# Antiphase-domain broadening in L1₂ alloys

> An L1₂ crystal A₃B of cubic edge $a$ has conservative antiphase boundaries on {100}, with probability $\gamma$ per cell along each cube axis. A superlattice line with $h,k$ of equal parity and $l$ of the other has, to first order in $\gamma$ in the exponent,
> $$A(L)=\exp\!\left[-\frac{2\gamma |L|\,(|h|+|k|)}{a h_0}\right],\qquad h_0^2=h^2+k^2+l^2 .$$
> The profile is Lorentzian in $1/d$, with integral breadth $\beta=\gamma(|h|+|k|)/(a h_0)$. Fundamental lines receive no antiphase broadening.

The comments below take this statement phrase by phrase.

## 1. "An L1₂ crystal": premises and conventions

**Sites.** All atoms sit on an undistorted face-centred cubic lattice of edge $a$. The cubic cell with corner $\mathbf R$ holds four sites $\mathbf R+\mathbf t_j$, where

$$\mathbf t_0=0,\quad \mathbf t_1=\tfrac a2(0,1,1),\quad \mathbf t_2=\tfrac a2(1,0,1),\quad \mathbf t_3=\tfrac a2(1,1,0).$$

A cell in state $j$ has its B atom at $\mathbf t_j$ and A atoms on the other three sites. In Pt₃Co, A is Pt and B is Co.

**Boundaries.** Each plane between successive layers of cells, normal to any of the three cube axes, carries a boundary with probability $\gamma$, where $0<\gamma<\tfrac12$. The planes are independent of one another, and a boundary extends across the whole particle.

**Particles.** The powder contains many particles in random orientation. Their shape is statistically independent of the boundaries. Scattering is kinematic, and strain and other faults are absent.

**Profile.** The scattering vector $\mathbf Q$ has length $2\sin\theta/\lambda=1/d$, and phases are written $\exp(2\pi i\,\mathbf Q\cdot\mathbf r)$. Near a node $\mathbf G=(h,k,l)/a$, the scattering amplitude of a cell is given its value at the node, and the sphere of constant $|\mathbf Q|$ is replaced by its tangent plane. The profile variable is $s=|\mathbf Q|-h_0/a$. Integral breadth means area divided by maximum height.

## 2. "Conservative": one shift for each plane

A boundary is conservative when its displacement vector lies in the boundary plane. Such a displacement slides one half of the crystal along the other, so no slab of material is removed or inserted.

Take the plane (001). The vector $\mathbf t_3$ has zero $z$-component and qualifies. The vectors $\mathbf t_1$ and $\mathbf t_2$ have $z$-component $a/2$. Adding a translation of the ordered crystal changes this component by a whole multiple of $a$, which cannot bring it to zero. Hence $\mathbf t_3$ is the one conservative shift on (001), up to translations of the ordered crystal. Permuting the axes gives the full assignment:

| Boundary plane | Conservative shift |
|---|---|
| (100) | $\mathbf t_1=\tfrac a2(0,1,1)$ |
| (010) | $\mathbf t_2=\tfrac a2(1,0,1)$ |
| (001) | $\mathbf t_3=\tfrac a2(1,1,0)$ |

The shifts close under addition. For example, $\mathbf t_1+\mathbf t_2=\tfrac a2(1,1,2)$, which differs from $\mathbf t_3$ by the lattice vector $a(0,0,1)$. Each shift added to itself is a lattice vector. The state of a cell therefore follows from the boundaries crossed, whatever their order, and intersecting boundaries cause no contradiction.

## 3. "Superlattice line": a domain contributes a sign

Let $\sigma_j=\exp(2\pi i\,\mathbf G\cdot\mathbf t_j)$. Then

$$\sigma_0=1,\quad \sigma_1=(-1)^{k+l},\quad \sigma_2=(-1)^{h+l},\quad \sigma_3=(-1)^{h+k}.$$

A cell in state $j$ scatters with amplitude

$$F_j=f_B\sigma_j+f_A\sum_{i\ne j}\sigma_i=(f_B-f_A)\,\sigma_j+f_A\sum_{i=0}^{3}\sigma_i .$$

If $h,k,l$ all have the same parity, every $\sigma_i$ equals 1 and $F_j=f_B+3f_A$ for all four states. These are the fundamental lines.

If the parities are mixed, two indices share a parity and the third differs. Call the third one $l$. Then $(\sigma_0,\sigma_1,\sigma_2,\sigma_3)=(1,-1,-1,1)$. The sum vanishes, leaving

$$F_j=\sigma_j\,(f_B-f_A).$$

These are the superlattice lines, and $f_A\ne f_B$ is assumed so that they have intensity. The domain state enters as a sign and leaves the modulus unchanged.

## 4. "$h,k$ of equal parity and $l$ of the other": which boundaries count

Crossing a boundary multiplies the sign of the cell by the $\sigma$ of its shift. With $l$ as the odd one out:

- a (100) boundary gives $\sigma_1=-1$;
- a (010) boundary gives $\sigma_2=-1$;
- a (001) boundary gives $\sigma_3=+1$.

The line therefore registers boundaries normal to the $h$ and $k$ axes, and does not register those normal to the $l$ axis. This is why $|l|$ is missing from the numerator, although it remains in $h_0$.

The rule refers to parity, not to the order in which indices are printed. The reflection 100 has to be read as $h=k=0$, $l=1$ after relabelling the axes. The reflection 210 becomes $h=2$, $k=0$, $l=1$. The relabelling is permitted because all three boundary families have the same $\gamma$.

## 5. The factor 2: pairs of cells, not unbroken domains

Consider two cells separated by $\mathbf r=a(u,v,w)$, with integer $u,v,w$. Between them lie $N=|u|+|v|$ planes on which a boundary would reverse the sign. If $n$ of these planes carry boundaries, the product of the two cell signs is $(-1)^n$. Independence gives $n$ a binomial distribution, so the mean product is

$$C(\mathbf r)=\sum_{n=0}^{N}\binom Nn\gamma^n(1-\gamma)^{N-n}(-1)^n=(1-2\gamma)^{|u|+|v|}.$$

The last step is the binomial theorem. The same result follows plane by plane, since each contributes the mean factor $(1-\gamma)(+1)+\gamma(-1)=1-2\gamma$.

Using the probability that no boundary is met would give $(1-\gamma)^N$, and hence half the exponent at small $\gamma$. That quantity drops two kinds of pair which scatter coherently. Cells separated by an odd number of active boundaries contribute with a minus sign, and cells separated by a nonzero even number contribute with a plus sign.

With $\kappa_0=-\ln(1-2\gamma)$, the correlation becomes

$$C(\mathbf r)=\exp\!\left[-\kappa_0\,\frac{|x|+|y|}{a}\right],\qquad \mathbf r=(x,y,z).$$

## 6. "$A(L)$": why a powder line reads the correlation along the plane normal

Write $\mathbf Q=\mathbf G+\mathbf q$. For lattice separations $\mathbf r$, the product $\mathbf G\cdot\mathbf r$ is an integer and drops out of the phase. The mean intensity of a particle is then

$$I(\mathbf q)=|F|^2\sum_{\mathbf r}N(\mathbf r)\,C(\mathbf r)\,e^{2\pi i\mathbf q\cdot\mathbf r},$$

where $N(\mathbf r)$ counts pairs of cells in the particle with separation $\mathbf r$. The product $N\,C$ appears because shape and boundaries are independent, and because $C$ does not depend on where the pair lies.

Now set $N(\mathbf r)=N_c V(\mathbf r)$. Here $N_c$ is the number of cells, and $V(\mathbf r)$ is the fraction of the particle's volume shared with a copy of itself displaced by $\mathbf r$. This continuum description of the shape is a further premise.

Poisson's summation formula turns the lattice sum into a sum of Fourier integrals, one centred on each reciprocal-lattice node. In one dimension, with $\rho=1-2\gamma=e^{-\kappa_0}$ and $\tau=aq_x$, it reads

$$\sum_{n=-\infty}^{\infty}\rho^{|n|}e^{2\pi i n\tau}=\frac{1-\rho^2}{1-2\rho\cos2\pi\tau+\rho^2}=\sum_{m=-\infty}^{\infty}\frac{2\kappa_0}{\kappa_0^2+4\pi^2(\tau-m)^2}.$$

The middle form is the sum of two geometric series, and the right-hand form is one Lorentzian per node. The line profile is defined by the term belonging to the node under study. In three dimensions this gives

$$I(\mathbf q)=\frac{|F|^2N_c}{a^3}\int V(\mathbf r)\,C(\mathbf r)\,e^{2\pi i\mathbf q\cdot\mathbf r}\,d^3r .$$

Random orientation collects all intensity at the same $|\mathbf Q|$. In the tangent-plane description, this means integrating over the two components $\mathbf q_\perp$ perpendicular to the unit vector $\mathbf n=(h,k,l)/h_0$, while holding $\mathbf q\cdot\mathbf n=s$. Since

$$\int e^{2\pi i\mathbf q_\perp\cdot\mathbf r_\perp}\,d^2q_\perp=\delta^2(\mathbf r_\perp),$$

the separations that survive are $\mathbf r=L\mathbf n$. Apart from a constant factor, the profile is

$$P(s)=\int_{-\infty}^{\infty}V(L\mathbf n)\,C(L\mathbf n)\,e^{2\pi i sL}\,dL .$$

Thus $A(L)=C(L\mathbf n)$ is the antiphase factor and $V(L\mathbf n)$ is the size factor. The column along the plane normal is a consequence of powder integration. It does not require the particle to be built from independent columns.

## 7. "$(|h|+|k|)/h_0$": a count of crossings

The vector $L\mathbf n$ has components $x=Lh/h_0$ and $y=Lk/h_0$. Substitution in $C$ gives

$$A(L)=\exp\!\left[-\kappa_0\,\frac{|L|(|h|+|k|)}{a h_0}\right].$$

The two absolute values are added separately because (100) and (010) boundaries are separate families. A column along $[1\bar10]$ meets as many of them as a column along $[110]$, so the signs of the indices cannot cancel.

To pass to the stated exponent, expand the logarithm:

$$\kappa_0=-\ln(1-2\gamma)=2\gamma+2\gamma^2+\dots$$

Keeping the first term gives the exponent $2\gamma|L|(|h|+|k|)/(ah_0)$. The ratio $\kappa_0/2\gamma$ is $1+\gamma+\dots$, so the first relative correction to the exponent is $\gamma$ itself. Replacing $\gamma$ by $\kappa_0/2$ in the formulas below restores the full dependence within the model.

From here on, define

$$g=\frac{|h|+|k|}{h_0},\qquad \kappa=\frac{2\gamma g}{a},\qquad A(L)=e^{-\kappa|L|}.$$

## 8. "Lorentzian, with integral breadth $\beta$"

For a crystal large enough that $V=1$ wherever $A$ contributes, and for $\kappa>0$, the profile is

$$P(s)=2\int_0^\infty e^{-\kappa L}\cos(2\pi sL)\,dL=\frac{2\kappa}{\kappa^2+4\pi^2s^2}.$$

Its maximum is $P(0)=2/\kappa$. Fourier inversion gives its area as $A(0)=1$. Therefore

$$\beta_{\rm APB}=\frac{1}{2/\kappa}=\frac{\kappa}{2}=\frac{\gamma(|h|+|k|)}{a h_0}.$$

The half-height condition is $4\pi^2s^2=\kappa^2$, so the full width at half maximum is $\kappa/\pi=2\beta_{\rm APB}/\pi$. The two measures of width must not be interchanged when $\gamma$ is extracted.

The breadth has a direct meaning. A column of length $L$ crosses $Lg/a$ active planes on average, and a fraction $\gamma$ of these carry boundaries. The mean number of sign reversals per unit length is thus $\gamma g/a=\beta_{\rm APB}$, and $1/\beta_{\rm APB}$ is the mean distance between reversals along the plane normal.

The unit area shows that the boundaries redistribute the integrated intensity of the line without changing it.

## 9. A superlattice line that stays sharp: 001

For 001, $h=k=0$, hence $g=0$ and $A(L)=1$. The column runs along [001] and crosses (001) boundaries, which leave the sign unchanged.

The node itself is not sharp. For an unlimited crystal, $C$ decays with $|x|$ and $|y|$, so the node spreads along $q_x$ and $q_y$. Both directions lie in the tangent plane, and the powder integration removes them from the profile. A sharp 001 powder line is therefore compatible with a finite density of antiphase boundaries.

## 10. Two breadths under one line: 003 and 221

Both reflections have $h_0=3$ and the same spacing $d$. For 003, $g=0$. For 221, the indices $h=k=2$ share a parity and $g=\tfrac43$. Their scattering amplitudes have equal modulus, because $|f_B-f_A|$ is taken at the same $|\mathbf Q|$. There are 6 equivalent nodes of type 003 and 24 of type 221. The combined antiphase factor is therefore

$$A(L)=\tfrac15+\tfrac45\exp\!\left(-\frac{8\gamma|L|}{3a}\right).$$

The composite profile is a sharp part plus a Lorentzian part, so the single-Lorentzian statement applies to each reflection separately and not to their sum.

## 11. "No antiphase broadening": the size term remains

On fundamental lines every domain has the same amplitude, so $C=1$ and the profile is that of the particle size alone. For a sphere of diameter $D$, the volume shared with a copy displaced by $L$ consists of two equal caps:

$$V(L)=\frac{6}{\pi D^3}\,2\int_{L/2}^{D/2}\pi\left(\frac{D^2}{4}-z^2\right)dz=1-\frac{3L}{2D}+\frac{L^3}{2D^3},\qquad 0\le L\le D,$$

and $V=0$ for $L>D$. The area of the profile is $V(0)=1$ and its height is $2\int_0^DV\,dL=3D/4$. Hence

$$\beta_S=\frac{4}{3D}.$$

On superlattice lines the two factors multiply, as comment 6 showed. Put $X=\kappa D$ and $w=L/D$. The height of the profile is $2DJ(X)$, where

$$J(X)=\int_0^1\left(1-\tfrac32w+\tfrac12w^3\right)e^{-Xw}\,dw .$$

The elementary integrals of $e^{-Xw}$, $we^{-Xw}$ and $w^3e^{-Xw}$ combine so that the terms in $e^{-X}/X$ and $e^{-X}/X^2$ cancel:

$$J(X)=\frac1X-\frac{3}{2X^2}+\frac{3}{X^4}-\frac{3(1+X)e^{-X}}{X^4},\qquad \beta=\frac{1}{2D\,J(X)} .$$

For $X=0$ the integral gives $J=\tfrac38$, which returns $\beta_S$.

Integral breadths do not simply add here. For small $X$, expanding the exponential under the integral gives $J=\tfrac38-\tfrac1{10}X+\dots$, so that

$$\beta=\beta_S+\tfrac{32}{45}\,\beta_{\rm APB}+\dots$$

For large $X$, the first two terms of $J$ give $\beta\to\beta_{\rm APB}+3/(4D)$, in which the size contribution is smaller than $\beta_S$. In both limits the combined breadth lies below $\beta_S+\beta_{\rm APB}$.

## 12. Illustration: ordered Pt₃Co nanoparticles

Consider a model powder of spherical particles with Pt₃Co order. The assumed parameters are a cubic edge $a=0.4$ nm, a diameter $D=10$ nm and a boundary probability $\gamma=0.04$. The wavelength is given as $\lambda=0.1$ nm. All results are those of the model.

A diameter along a cube axis crosses on average $\gamma D/a=1$ boundaries normal to it. The size breadth is

$$\beta_S=\frac{4}{3D}=0.133\ \mathrm{nm^{-1}}.$$

For the 110 line, $h=k=1$ and $l=0$, so $g=\sqrt2$. Then

$$\beta_{\rm APB}=\frac{\sqrt2\,\gamma}{a}=0.141\ \mathrm{nm^{-1}},\qquad X=\frac{2\sqrt2\,\gamma D}{a}=2.83,\qquad J(X)=0.202,$$

and the combined breadth is $\beta=1/(2DJ)=0.247$ nm⁻¹.

To express breadths on the $2\theta$ scale, differentiate $|\mathbf Q|=2\sin\theta/\lambda$. This gives $d|\mathbf Q|=(\cos\theta/\lambda)\,d(2\theta)$, so $\beta_{2\theta}=\lambda\beta/\cos\theta$ in radians, with $\sin\theta=\lambda h_0/(2a)$ and $\cos\theta$ held constant across the line. The table lists indices with the odd-parity-out index last where the line is a superlattice line.

| Line | Type | $\beta_{\rm APB}$ / nm⁻¹ | $\beta$ / nm⁻¹ | $\beta_{2\theta}$ / degrees |
|---|---|---|---|---|
| 001 | superlattice | 0 | 0.133 | 0.770 |
| 110 | superlattice | 0.141 | 0.247 | 1.44 |
| 111 | fundamental | 0 | 0.133 | 0.783 |
| 201 | superlattice | 0.0894 | 0.203 | 1.21 |
| 112 | superlattice | 0.0816 | 0.196 | 1.18 |
| 003 + 221 | superlattice | 0 and 0.133 | 0.207 | 1.28 |

In the last row the heights of the two normalised profiles are averaged with weights $\tfrac15$ and $\tfrac45$. Since breadth is area over height, $1/\beta=\tfrac15/\beta_S+\tfrac45/\beta_{221}$, with $\beta_{221}=0.240$ nm⁻¹.

The 110 line also shows the cost of subtracting breadths. The difference $\beta-\beta_S$, read as $\sqrt2\gamma/a$, would give $\gamma=0.0322$, which is below the value $0.04$ put into the model. Solving $\beta=1/(2DJ(X))$ for $X$, with $D$ taken from the 111 line, and then using $\gamma=aX/(2\sqrt2D)$ recovers the input value.

The boundary probability $\gamma$ is varied in the plot for the 110 line, with $a=0.4$ nm and $D=10$ nm held fixed; the combined breadth $\beta$ is shown with the sum $\beta_S+\beta_{\rm APB}$ and the two limiting forms of comment 11. The combined breadth stays below the sum over the whole range. It follows the small-$X$ form at low $\gamma$, then rises above it and approaches the large-$X$ form from above.

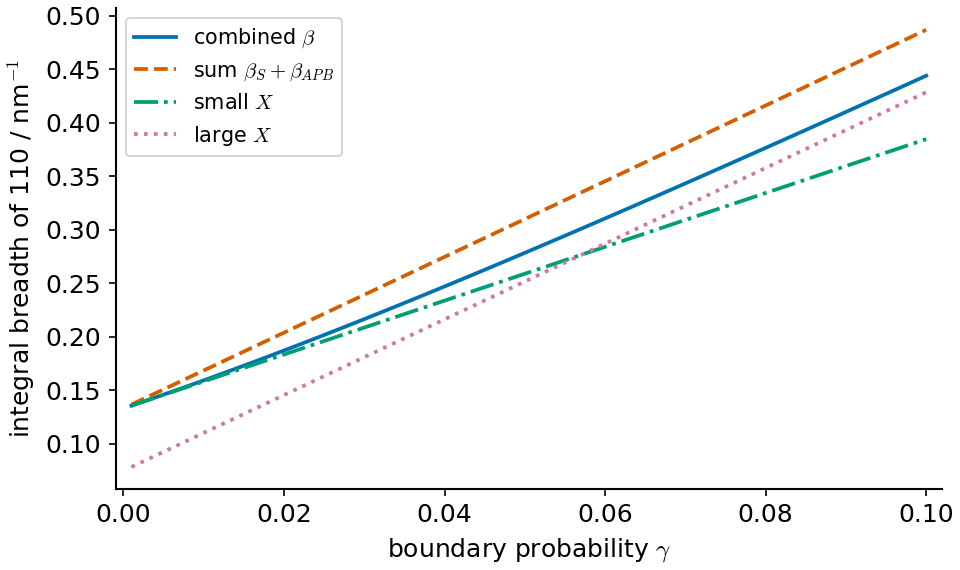

The first-order exponent can be checked in the same model: $\kappa_0$ exceeds $2\gamma$ by 4.23 percent. With $\kappa_0$ in place of $2\gamma$, the combined breadth of 110 becomes 0.252 nm⁻¹.